# Magnetoresistance of a hexagonal Fermi surface from the Shockley–Chambers tube integral

## Problem

A layered metal of the PdCoO₂ type is modelled by one band whose Fermi surface is a cylinder along $k_z$. Its cross-section is a rounded hexagon: six straight sides of length $a$, joined smoothly by six circular arcs of radius $r$. The hexagon lies inside the Brillouin zone, and the states within it are filled. The energy does not depend on $k_z$, which spans an interval $2\pi/d$, where $d$ is the layer spacing. On the Fermi surface the velocity points along the outward normal and has constant magnitude $v_F$.

All five parameters are assumed round values, so the results belong to the model and not to the compound.

| Parameter | Assumed value |
|---|---|
| Side length $a$ | 8 nm⁻¹ |
| Corner radius $r$ | 2 nm⁻¹ |
| Layer spacing $d$ | 0.6 nm |
| Fermi speed $v_F$ | 700 km/s |
| Relaxation time $\tau$ | 5 ps |

The premises are these:

- Electrons have charge $-e$ with $e>0$, and each band state holds two spins. The magnetic field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$. Units are SI.
- The motion is semiclassical, on closed orbits, without Landau quantisation, Berry curvature or interband transitions.
- The metal is uniform and unbounded. Collisions restore equilibrium at a rate $1/\tau$ that is independent of $\mathbf k$ and $B$.
- The response is linear, $J_i=\sigma_{ij}E_j$, and the Fermi function $f_0$ is taken in the degenerate limit, $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$.

**Tasks**

1. Derive $\sigma_{ij}$ as an integral over orbits, and expand it in orbit harmonics.
2. Find the harmonics of the rounded hexagon and show that this single band has a magnetoresistance.
3. Find the weak-field and strong-field limits of $\Delta\rho/\rho_0=\rho_{xx}(B)/\rho_{xx}(0)-1$ and of the Hall coefficient $R_H=\rho_{yx}/B$.
4. Evaluate both quantities at $B$ = 0.02, 0.2, 1, 3 and 10 T.
5. Find the limits of the magnetoresistance for sharp corners, $r=0$.

## Solution

### 1. The tube integral and its harmonic form

**Orbit coordinates.** The equations of motion are

$$\hbar\dot{\mathbf k}=-e(\mathbf E+\mathbf v\times\mathbf B),\qquad \mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon .$$

For $\mathbf E=0$ they conserve $\varepsilon$ and $k_z$. A state then moves along its orbit at the rate $|\dot{\mathbf k}|=eBv_\perp/\hbar$, where $v_\perp$ is the speed in the $xy$ plane. Around a filled region it moves anticlockwise as seen from $+z$.

Two orbits that differ in energy by $d\varepsilon$ lie a distance $d\varepsilon/(\hbar v_\perp)$ apart. The area swept between them in a time $dt$ is therefore $eB\,dt\,d\varepsilon/\hbar^2$. Integration over one period $T$ gives $\partial A/\partial\varepsilon=eBT/\hbar^2$, where $A$ is the area enclosed by the orbit. We define the cyclotron mass $m_c$, the frequency $\omega_c=2\pi/T$ and the phase $\phi=\omega_ct$, and obtain

$$m_c=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial\varepsilon},\qquad \omega_c=\frac{eB}{m_c},\qquad d^3k=\frac{m_c}{\hbar^2}\,d\varepsilon\,dk_z\,d\phi. \tag{1}$$

**Distribution function.** Write $f=f_0+\delta f$ and $\gamma=\omega_c\tau$. The electric field changes the energy of an electron at the rate $-e\mathbf E\cdot\mathbf v$. To first order in $\mathbf E$ the Boltzmann equation is

$$\omega_c\frac{\partial\,\delta f}{\partial\phi}+\frac{\delta f}{\tau}=e\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}.$$

The integrating factor $e^{\phi/\gamma}$ gives the solution that is periodic on the orbit:

$$\delta f(\phi)=\frac{e}{\omega_c}\frac{\partial f_0}{\partial\varepsilon}\int_0^\infty d\phi'\,e^{-\phi'/\gamma}\,\mathbf E\cdot\mathbf v(\phi-\phi').$$

Insert it in $\mathbf J=-e\int \mathbf v\,\delta f\,d^3k/(4\pi^3)$ and use (1). The energy integral selects the Fermi surface and leaves the Shockley–Chambers tube integral,

$$\sigma_{ij}=\frac{e^2}{4\pi^3\hbar^2}\int dk_z\,\frac{m_c}{\omega_c}\int_0^{2\pi}d\phi\int_0^\infty d\phi'\,v_i(\phi)\,v_j(\phi-\phi')\,e^{-\phi'/\gamma}. \tag{2}$$

**Harmonics.** On a closed orbit the velocity is periodic, so $v_i(\phi)=\sum_p v_{i,p}e^{ip\phi}$ with integer $p$ and $v_{i,-p}=v_{i,p}^*$. The $\phi$ integral gives $2\pi\sum_p v_{i,p}^*v_{j,p}e^{-ip\phi'}$, and the $\phi'$ integral turns each exponential into $\gamma/(1+ip\gamma)$. Hence

$$\sigma_{ij}=\frac{e^2}{2\pi^2\hbar^2}\int dk_z\,m_c\sum_p\frac{\tau\,v_{i,p}^*v_{j,p}}{1+ip\gamma}. \tag{3}$$

For $i=j=x$ the imaginary parts of the terms $p$ and $-p$ cancel:

$$\sigma_{xx}=\frac{e^2}{2\pi^2\hbar^2}\int dk_z\,m_c\sum_p\frac{|v_{x,p}|^2\,\tau}{1+p^2\omega_c^2\tau^2}.$$

Each harmonic contributes a Drude term with its own frequency $p\omega_c$. So far the shape of the closed orbits is arbitrary. For a cylinder the $k_z$ integral gives $2\pi/d$, and (3) becomes

$$\sigma_{ij}=K\sum_p\frac{v_{i,p}^*v_{j,p}}{1+ip\gamma},\qquad K=\frac{e^2m_c\tau}{\pi\hbar^2d}. \tag{4}$$

**Elliptic orbits.** A parabolic band with an elliptic cross-section has $v_x=v_1\cos\phi$ and $v_y=v_2\sin\phi$. The terms $p=\pm1$ then make up the whole of (4):

$$\sigma=\frac{K}{2(1+\gamma^2)}\begin{pmatrix}v_1^2&-\gamma v_1v_2\\ \gamma v_1v_2&v_2^2\end{pmatrix}.$$

Inversion gives $\rho_{xx}=2/(Kv_1^2)$, independent of $B$. A magnetoresistance of the cylinder thus requires harmonics with $|p|>1$.

### 2. The rounded hexagon

**Symmetry.** Introduce the complex velocity $w=v_x+iv_y=\sum_pw_pe^{ip\phi}$. Sixfold symmetry means $w(\phi+\pi/3)=e^{i\pi/3}w(\phi)$. This forces $w_p=0$ unless $p=1+6s$ with integer $s$, and all sums below run over these values, $p=1,-5,7,-11,13,\dots$

The same symmetry gives $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{xy}=-\sigma_{yx}$. Replacing the velocity product in (2) by $w(\phi)w^*(\phi-\phi')$ therefore yields $2(\sigma_{xx}+i\sigma_{yx})$. The orbit average of this product is $\sum_p|w_p|^2e^{ip\phi'}$, so

$$\sigma_{xx}+i\sigma_{yx}=\sigma_0S,\qquad S=\sum_p\frac{W_p}{1-ip\gamma}, \tag{5}$$

with $\sigma_0=Kv_F^2/2$ and $W_p=|w_p|^2/v_F^2$. Since $|w|=v_F$, Parseval's theorem gives $\sum_pW_p=1$, and $\sigma_0=1/\rho_0$ is the zero-field conductivity. The inverse tensor follows from $\rho_{xx}+i\rho_{yx}=\rho_0/S$:

$$\frac{\rho_{xx}}{\rho_0}=\frac{\operatorname{Re}S}{|S|^2},\qquad \frac{\rho_{yx}}{\rho_0}=-\frac{\operatorname{Im}S}{|S|^2}. \tag{6}$$

**Geometry.** The centres of the arcs form a regular hexagon of side $a$. Adding six rectangles and six circular sectors to it gives the perimeter and area

$$L=6a+2\pi r,\qquad A=\tfrac{3\sqrt3}{2}a^2+6ar+\pi r^2 .$$

Define the mean radius $\bar k=L/2\pi$, the fraction $\eta=r/\bar k$ of the perimeter that lies in the arcs, and the ratio $Q=A/(\pi\bar k^2)$. Raising the energy by $d\varepsilon$ moves the outline outwards by $d\varepsilon/(\hbar v_F)$, so $\partial A/\partial\varepsilon=L/(\hbar v_F)$. With the mean free path $\ell=v_F\tau$ and $h=2\pi\hbar$, the mass, electron density and conductivity are

$$m_c=\frac{\hbar\bar k}{v_F},\qquad n=\frac{A}{2\pi^2d},\qquad \sigma_0=\frac{e^2}{h}\frac{\bar k\ell}{d}=\frac{ne^2\tau}{Qm_c}. \tag{7}$$

**Weights.** Because the speed is constant, $\phi$ advances in proportion to arc length. Write $w=v_Fe^{i\theta}$, and put $\phi=0$ at the middle of a corner whose normal is along $x$. In that corner $\theta=\phi/\eta$ for $|\phi|\le\pi\eta/6$, and on the sides $\theta$ is constant.

The derivative $dw/d\phi$ has Fourier coefficients $ipw_p$ and vanishes on the sides. The six corners contribute equally, so

$$ipw_p=\frac{6}{2\pi}\int_{-\pi\eta/6}^{\pi\eta/6}\frac{iv_F}{\eta}\,e^{i(1/\eta-p)\phi}\,d\phi=iv_F\frac{\sin u_p}{u_p},\qquad u_p=\frac{\pi}{6}(1-p\eta).$$

The weights are

$$W_p=\left(\frac{\sin u_p}{p\,u_p}\right)^2. \tag{8}$$

For a circle, $\eta=1$, this gives $W_1=1$ and zero for the other weights.

**Sign of the magnetoresistance.** The numbers $\zeta_p=1/(1-ip\gamma)$ satisfy $\operatorname{Re}\zeta_p=|\zeta_p|^2$. Hence $\operatorname{Re}S=\sum_pW_p|\zeta_p|^2$, and (6) becomes

$$\frac{\Delta\rho}{\rho_0}=\frac{1}{|S|^2}\sum_pW_p\,|\zeta_p-S|^2 .$$

The sum is the variance of the $\zeta_p$ under the weights $W_p$. For $B>0$ the $\zeta_p$ are all different, so the variance is positive whenever two or more weights are non-zero. The hexagon therefore has a positive magnetoresistance with one band, one speed and one relaxation time.

### 3. Weak and strong fields

**Weak field.** Let angle brackets denote the average over $\phi$. The direction $\theta$ turns by $2\pi$ per orbit, at the rate $d\theta/d\phi=1/\eta$ during a fraction $\eta$ of it. Parseval's theorem applied to $w$ and $dw/d\phi$ gives

$$\sum_ppW_p=\left\langle\frac{d\theta}{d\phi}\right\rangle=1,\qquad \sum_pp^2W_p=\left\langle\left(\frac{d\theta}{d\phi}\right)^2\right\rangle=\frac1\eta .$$

For $\eta>0$ it follows that $S=1+i\gamma-\gamma^2/\eta+o(\gamma^2)$, and so $1/S=1-i\gamma+(1/\eta-1)\gamma^2+o(\gamma^2)$. Equation (7) gives $\rho_0\gamma=QB/(ne)$. As $\gamma\to0$,

$$\frac{\Delta\rho}{\rho_0}\simeq\left(\frac1\eta-1\right)\gamma^2=\frac{3a}{\pi r}\,\gamma^2,\qquad R_H\to-\frac{Q}{ne}. \tag{9}$$

**Strong field.** For large $\gamma$, $\zeta_p=i/(p\gamma)+1/(p\gamma)^2+O(\gamma^{-3})$, so we need the sums of $W_p/p$ and $W_p/p^2$. Measure $\kappa=k_x+ik_y$ from the centre of the hexagon. The equation of motion reads $d\kappa/d\phi=im_cw/\hbar$, so the harmonics of $\kappa$ obey $|\kappa_p|^2=\bar k^2W_p/p^2$.

The enclosed area is $A=\tfrac12\oint\operatorname{Im}(\kappa^*d\kappa)=\pi\sum_pp|\kappa_p|^2$, and the mean square radius is $\sum_p|\kappa_p|^2$. Therefore

$$\sum_p\frac{W_p}{p}=Q,\qquad \sum_p\frac{W_p}{p^2}=\frac{\langle|\kappa|^2\rangle}{\bar k^2}\equiv M .$$

Each side lies at a distance $\sqrt3a/2+r$ from the centre. On the arc around $\phi=0$, $|\kappa|^2=a^2+r^2+2ar\cos\theta$ with $|\theta|\le\pi/6$. Averaging over sides and arcs gives

$$M\bar k^2=(1-\eta)\left[\left(\tfrac{\sqrt3}{2}a+r\right)^2+\frac{a^2}{12}\right]+\eta\left[a^2+r^2+\frac{6ar}{\pi}\right].$$

Now $S=iQ/\gamma+M/\gamma^2+O(\gamma^{-3})$, so $1/S=-i\gamma/Q+M/Q^2+O(\gamma^{-1})$. As $\gamma\to\infty$,

$$\frac{\Delta\rho}{\rho_0}\to\frac{M}{Q^2}-1,\qquad R_H\to-\frac1{ne}. \tag{10}$$

The magnetoresistance saturates at a value fixed by the shape ratio $r/a$, and the Hall coefficient tends to the value set by the electron density.

### 4. Numbers

The geometry gives $L$ = 60.6 nm⁻¹, $\bar k$ = 9.64 nm⁻¹ and $A$ = 275 nm⁻². The pure numbers are $\eta$ = 0.207, $Q$ = 0.9415 and $M$ = 0.9454. From (7) and (1):

- $m_c$ = (1.05 × 10⁻³⁴ J s)(9.64 × 10⁹ m⁻¹)/(7.00 × 10⁵ m/s) = 1.45 × 10⁻³⁰ kg, or 1.59 electron masses.
- $n$ = (2.75 × 10²⁰ m⁻²)/(2π² × 6.00 × 10⁻¹⁰ m) = 2.32 × 10²⁸ m⁻³.
- $\ell$ = (7.00 × 10⁵ m/s)(5.00 × 10⁻¹² s) = 3.50 × 10⁻⁶ m, so $\bar k\ell$ = 3.37 × 10⁴.
- $\sigma_0$ = (3.87 × 10⁻⁵ S)(3.37 × 10⁴)/(6.00 × 10⁻¹⁰ m) = 2.18 × 10⁹ S/m, so $\rho_0$ = 4.59 × 10⁻¹⁰ Ω m.
- $\gamma/B=e\tau/m_c$ = (1.60 × 10⁻¹⁹ C)(5.00 × 10⁻¹² s)/(1.45 × 10⁻³⁰ kg) = 0.552 T⁻¹.

Equation (8) gives the first weights:

| $p$ | 1 | −5 | 7 | −11 | 13 |
|---|---|---|---|---|---|
| $W_p$ | 0.944 | 0.0270 | 0.0200 | 0.00274 | 0.00451 |

We sum (5) over $|s|$ up to 100. Since $|\zeta_p|\le1$, the truncation error in $S$ is at most the omitted weight, which is 2.1 × 10⁻⁸. Equation (6) then gives:

| $B$ (T) | $\gamma$ | $\operatorname{Re}S$ | $\operatorname{Im}S$ | $\Delta\rho/\rho_0$ (%) | $-neR_H$ |
|---|---|---|---|---|---|
| 0.02 | 0.0110 | 0.9994 | 0.01100 | 0.0434 | 0.940 |
| 0.2 | 0.110 | 0.9687 | 0.1023 | 2.10 | 0.921 |
| 1 | 0.552 | 0.7283 | 0.3957 | 6.01 | 0.983 |
| 3 | 1.65 | 0.2530 | 0.4164 | 6.57 | 0.998 |
| 10 | 5.52 | 0.03008 | 0.1652 | 6.65 | 1.000 |

At 1 T, for example, $\rho_{xx}$ = 4.87 × 10⁻¹⁰ Ω m and $\rho_{yx}$ = −2.64 × 10⁻¹⁰ Ω m.

The weak-field law (9) has the coefficient $3a/(\pi r)$ = 3.82. At 0.02 T it gives 0.0465 %, against 0.0434 % from the full sum. The saturation value (10) is 6.65 %.

At 1 T, where $\gamma$ is still below one, the magnetoresistance has already reached 90 % of its saturation value. The term of harmonic $p$ in $\sigma_{xx}$ is halved at $\gamma=1/|p|$. For $p=-5$ and $p=7$ this happens at 0.363 T and 0.259 T, whereas the fundamental requires 1.81 T.

The Hall coefficient goes from −2.53 × 10⁻¹⁰ m³/C at weak field to −2.69 × 10⁻¹⁰ m³/C at strong field. Reading the weak-field value as $-1/(ne)$ would overestimate the density of the model by $1/Q-1$ = 6.21 %.

### 5. Sharp corners

For $r\to0$ at fixed $a$, the coefficient in (9) diverges, and (8) becomes $W_p=9/(\pi^2p^2)$. Partial fractions and $\sum_pW_p=1$ give

$$\operatorname{Re}S=1-\frac{9\gamma}{\pi^2}\sum_p\frac{\gamma}{1+p^2\gamma^2}.$$

The last sum is a Riemann sum in $y=p\gamma$ with step $6\gamma$. As $\gamma\to0$ it tends to $\frac16\int_{-\infty}^{\infty}dy/(1+y^2)=\pi/6$.

The imaginary part is bounded by $(9\gamma/\pi^2)\sum_p1/[|p|(1+p^2\gamma^2)]$, which is of order $\gamma\ln(1/\gamma)$. Its square therefore drops out of (6) at first order in $\gamma$, and

$$\frac{\Delta\rho}{\rho_0}\simeq\frac{3}{2\pi}\,\omega_c\tau\qquad(r=0,\ \gamma\to0).$$

At strong field, $Q=\pi\sqrt3/6$ and $M=5\pi^2/54$ give $M/Q^2=10/9$. The sharp hexagon thus has a magnetoresistance that starts linearly in $B$ and saturates at $1/9$, while the rounded hexagon of this problem starts quadratically and saturates at the lower value of 6.65 %.

How much does the rounding of the corners matter between these limits? The plot shows $\Delta\rho/\rho_0$ from (5) and (6) against $\gamma=\omega_c\tau$ on logarithmic axes, for the rounded hexagon with $r/a$ = 0.25 and for the sharp one. At weak field the curves have slopes 2 and 1, so the rounding suppresses the magnetoresistance most strongly there, while by $\gamma=1$ both are close to their saturation values of 6.65 % and $1/9$.

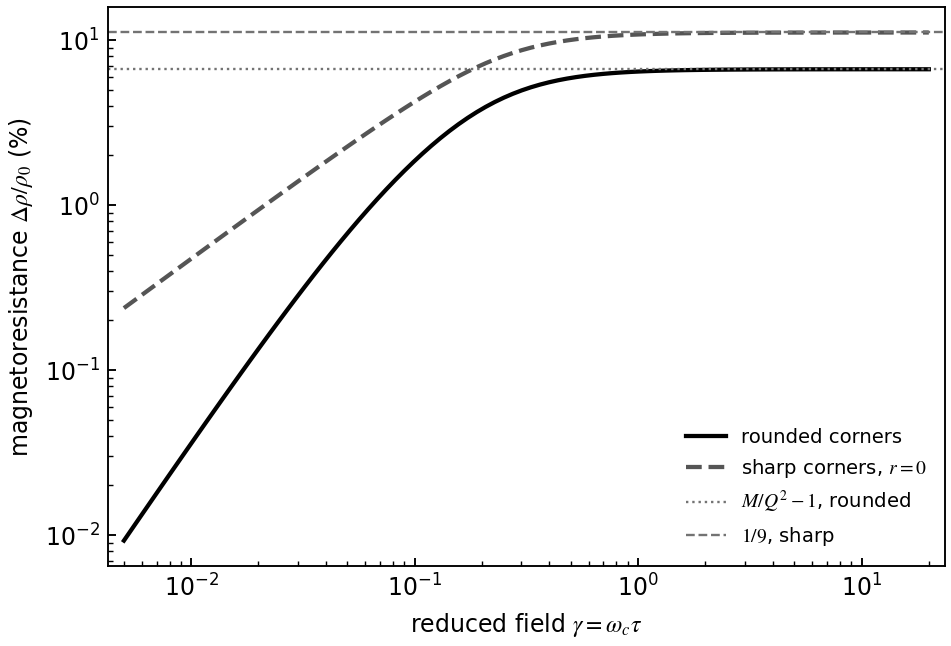

